Inverse-time outgassing from a flat spectrum of binding energies

A purged gas line with a passivated nickel fluoride wall holds adsorbed water on sites of different binding energy. The model treated here has five premises. At t = 0 the purge begins with N₀ molecules per unit wall area, spread uniformly over desorption energies from E₁ to E₂. Each molecule leaves independently by a first-order step. The attempt frequency ν is the same for all sites. The temperature T is constant. A molecule that has left does not readsorb. The Boltzmann constant is k, ln is the natural logarithm, and R(t) is the number of molecules leaving per unit area and time.

1. Dimensional analysis

The seven quantities R, N₀, t, ν, kT, E₁ and E₂ contain three independent dimensions: number per area, time and energy. Four dimensionless groups follow, and

tR/N₀ = F(νt, E₁/kT, E₂/kT).

The rate law removes one argument. A site of energy E has the lifetime τ(E) = ν⁻¹ exp(E/kT). Let τ₁ = τ(E₁) and τ₂ = τ(E₂) be the lifetimes of the weakest and strongest sites, and define

a = t/τ₂, b = t/τ₁, ΔE = E₂ − E₁, Λ = ΔE/kT = ln(τ₂/τ₁).

Summing the first-order rates over the spectrum gives

R = (N₀/ΔE) ∫ from E₁ to E₂ of τ(E)⁻¹ exp[−t/τ(E)] dE.

Substitute u = t/τ(E), for which dE = −kT du/u. The factor 1/τ = u/t cancels the 1/u, and the integral of exp(−u) from a to b remains:

R = (N₀/Λt) [exp(−a) − exp(−b)].   (1)

Thus tR/N₀ depends on a and b alone, since Λ = ln(b/a). If τ₁ ≪ t ≪ τ₂, the bracket tends to 1 and

R ≈ N₀kT/[(E₂ − E₁)t].   (2)

The attempt frequency has dropped out of the rate, but it still sets the two times between which (2) holds.

The number still adsorbed, N(t), follows from the same substitution. With G(x) = ∫ from x to ∞ of exp(−u)/u du,

N = (N₀/Λ) [G(a) − G(b)].   (3)

2. Short, intermediate and long times

Short times, t ≪ τ₁. Expanding both exponentials in (1) gives

R = (N₀/Λ) [(1/τ₁ − 1/τ₂) − (t/2)(1/τ₁² − 1/τ₂²) + …].   (4)

The rate starts from a finite value. This initial value meets the inverse-time line (2) at

t_c = τ₁/[1 − exp(−Λ)],

which tends to τ₁ for a wide spectrum.

Intermediate times, τ₁ ≪ t ≪ τ₂. The leading corrections are

R = (N₀/Λt) [1 − t/τ₂ − exp(−t/τ₁) + …].   (5)

The correction from the strong end is algebraic, and the one from the weak end is exponential. For small x, G(x) = −γ − ln x + x − …, where γ is Euler's constant. With G(b) dropped, (3) becomes

N = (N₀/Λ) [ln(τ₂/t) − γ + t/τ₂ − …].   (6)

To leading order this is the population of a spectrum that is empty below a sharp edge at E_f = kT(ln νt + γ) and untouched above it. The edge climbs at the speed kT/t. Multiplied by the density of sites N₀/ΔE, that speed reproduces (2).

Long times, t ≫ τ₂. For a wide spectrum the second exponential in (1) is dropped. With G(a) = [exp(−a)/a](1 − 1/a + …), the fractional loss rate is

R/N = 1/τ₂ + 1/t + …   (7)

The strongest sites set the limit, and the leading correction is 1/t.

3. Where the crossovers lie

The relative shortfall of (1) below (2) is [1 − exp(−a)] + exp(−b). Each of the two terms is at most δ if

τ₁ ln(1/δ) ≤ t ≤ τ₂ ln[1/(1 − δ)].   (8)

Such an interval exists if

Λ ≥ ln{ln(1/δ)/ln[1/(1 − δ)]}.   (9)

For δ = 0.025 the required width is ΔE ≥ 4.98 kT.

The product tR comes closest to its inverse-time value where the derivative of exp(−a) − exp(−b) vanishes. This gives

t* = Λ τ₁τ₂/(τ₂ − τ₁).   (10)

With r = τ₂/τ₁, the bracket in (1) then equals (r − 1) r^(−r/(r−1)). For large r this is 1 − (Λ + 1) exp(−Λ) to leading order, so the smallest relative error of (2) falls nearly exponentially with the width of the spectrum.

4. Small and large attempt frequency

At fixed energies and temperature, a and b are both proportional to νt. The logarithmic sensitivity to the attempt frequency is therefore

S = ∂ln R/∂ln ν = [b exp(−b) − a exp(−a)]/[exp(−a) − exp(−b)].   (11)

Its regimes are:

• small ν, b ≪ 1: S = 1 − (a + b)/2 + …, so R is proportional to ν in the limit;
• intermediate ν, a ≪ 1 ≪ b: S ≈ −a + b exp(−b), which is small;
• large ν, a ≫ 1, in a wide spectrum: S ≈ −a, so R falls exponentially with ν.

Because tR depends on ν and t through νt, the slope in time is tied to the same quantity:

∂ln R/∂ln t = −1 + S.   (12)

At t = t* the slope is −1 and the sensitivity to ν vanishes.

5. Low and high temperature

At fixed t, the conditions τ₁ = t and τ₂ = t define two crossover temperatures:

T₁ = E₁/[k ln(νt)], T₂ = E₂/[k ln(νt)], for νt > 1.   (13)

Well below T₁, equation (4) gives

R = (N₀kTν/ΔE) exp(−E₁/kT) [1 − exp(−Λ) − (b/2)(1 − exp(−2Λ)) + …],

which is thermally activated with the energy of the weakest sites. Between the crossovers, (2) is proportional to T. The correction to that proportionality follows from ∂a/∂ln T = aE₂/kT and ∂b/∂ln T = bE₁/kT:

∂ln R/∂ln T = 1 + [b(E₁/kT) exp(−b) − a(E₂/kT) exp(−a)]/[exp(−a) − exp(−b)].   (14)

Inside the window this is 1 − aE₂/kT to leading order at the strong end. Proportionality to T thus requires t/τ₂ ≪ kT/E₂, a stricter condition than t ≪ τ₂ when E₂ ≫ kT.

In the formal limit kT ≫ E₂ at fixed νt, all lifetimes approach 1/ν. With E_m = (E₁ + E₂)/2,

R = N₀ν exp(−νt) [1 + (νt − 1)E_m/kT + …].   (15)

6. Narrow and wide spectra, and the amount adsorbed

Let τ_m = (τ₁τ₂)^(1/2) and x = t/τ_m. Equation (1) is the average of the function y exp(−y), with y = x exp(s), over −Λ/2 < s < Λ/2, multiplied by N₀/t. The odd terms of its expansion in s cancel, and the mean of s² is Λ²/12. Hence, for Λ ≪ 1 at fixed x,

R = (N₀/τ_m) exp(−x) [1 + (Λ²/24)(1 − 3x + x²) + …].   (16)

This is single-energy desorption with a quadratic correction. For a wide spectrum, the window (8) opens and R is proportional to 1/ΔE at fixed N₀. If the density of sites N₀/ΔE is held fixed instead, moving either energy edge changes R through its exponential in (1) alone. The rate is proportional to N₀ at every time, so N₀ introduces no crossover.

7. Numbers for a model purge line

The temperature is 300 K. The wall parameters are assumed: N₀ = 10¹⁵ cm⁻², ν = 10¹³ s⁻¹, E₁ = 0.7 eV and E₂ = 1.1 eV. All results below belong to this model.

The width is Λ = 15.5, and the limiting lifetimes are τ₁ = 0.0575 s and τ₂ = 3.01 × 10⁵ s. For δ = 0.025, the window (8) runs from 0.212 s to 7630 s. The product tR peaks at t* = 0.889 s.

Over what span of purge times does the model wall follow the inverse-time law? The rate (1) is plotted together with (2) at T = 300 K, for the assumed N₀, ν, E₁ and E₂ given above. The two curves nearly coincide over several decades between τ₁ and τ₂, whereas the full rate levels off at times well below τ₁ and drops away from the line beyond τ₂.

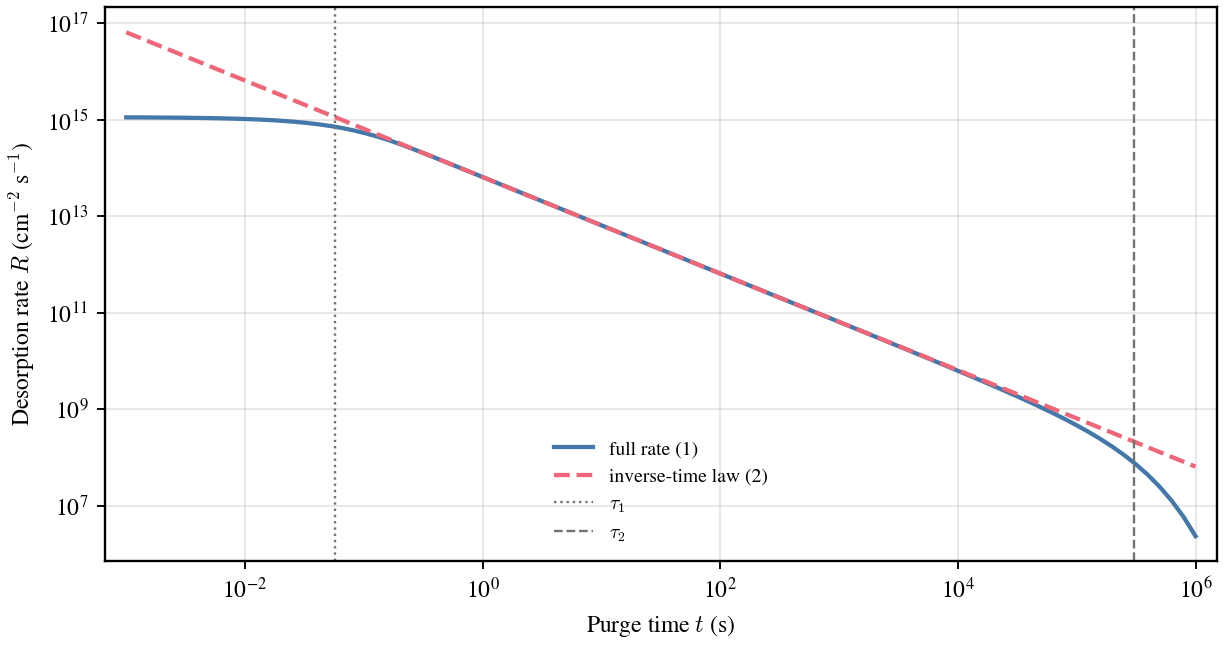

The table lists the rate from (1), its ratio to the inverse-time law (2), the fraction still adsorbed from (3), and the sensitivity S from (11).

t (s) | R (cm⁻² s⁻¹) | ratio to (2) | N/N₀ | S
0.01 | 1.03 × 10¹⁵ | 0.160 | 0.989 | 0.916
3600 | 1.77 × 10¹⁰ | 0.988 | 0.250 | −0.0119
86400 | 5.62 × 10⁸ | 0.751 | 0.0607 | −0.287
864000 | 4.26 × 10⁶ | 0.0569 | 0.00100 | −2.87

The second row lies inside the window. There, a tenfold larger ν multiplies the rate by 0.898, and a tenfold smaller ν multiplies it by 1.01. The edge of the emptied part of the spectrum stands at E_f = 1.00 eV. The crossover temperatures for this time are T₁ = 213 K and T₂ = 335 K. The local temperature exponent (14) is 0.492, compared with 1 for the inverse-time law: the approaching upper edge already reduces the gain from heating, while S is still small.

To convert the wall rate into a gas composition, take a line of inner diameter d = 4 mm and length ℓ = 10 m. Dry ideal gas passes in plug flow at Q = 20 cm³ s⁻¹, measured at the line temperature and at the pressure p = 10⁵ Pa. The wall area is A = πdℓ, and the gas supplies pQ/kT molecules per unit time. The ratio of water to purge gas at the outlet is

y = A R kT/(pQ),   (17)

provided that R changes little during the residence time θ = πd²ℓ/(4Q). To find the correction, average 1/t over the preceding interval θ. The result is (1/θ) ln[t/(t − θ)] = (1/t)[1 + θ/(2t) + …]. Here θ = 6.28 s, and at t = 3600 s the relative correction θ/(2t) is 8.73 × 10⁻⁴. Equation (17) gives y = 4.62 × 10⁻⁸ at that time.

For a target ratio y, the inverse-time law predicts the purge time

t₀ = N₀AkT/(ΛpQy).

Keeping the strong-end factor exp(−t/τ₂), and dropping exp(−t/τ₁) and the residence correction, gives t = t₀ exp(−t/τ₂). Its solution is

t = τ₂ W(t₀/τ₂),   (18)

where W is the principal Lambert function, defined by W(z) exp[W(z)] = z. The two regimes are

• t₀ ≪ τ₂: t = t₀(1 − t₀/τ₂ + …), nearly proportional to the wall area and inversely proportional to the flow and the target;
• t₀ ≫ τ₂: t = τ₂[ln(t₀/τ₂) − ln ln(t₀/τ₂) + …], with a logarithmic dependence on those quantities.

For y = 10⁻⁹, the inverse-time estimate is t₀ = 1.68 × 10⁵ s, and (18) gives t = 1.15 × 10⁵ s. The target is reached earlier than the inverse-time law predicts because the supply of strongly bound molecules is finite.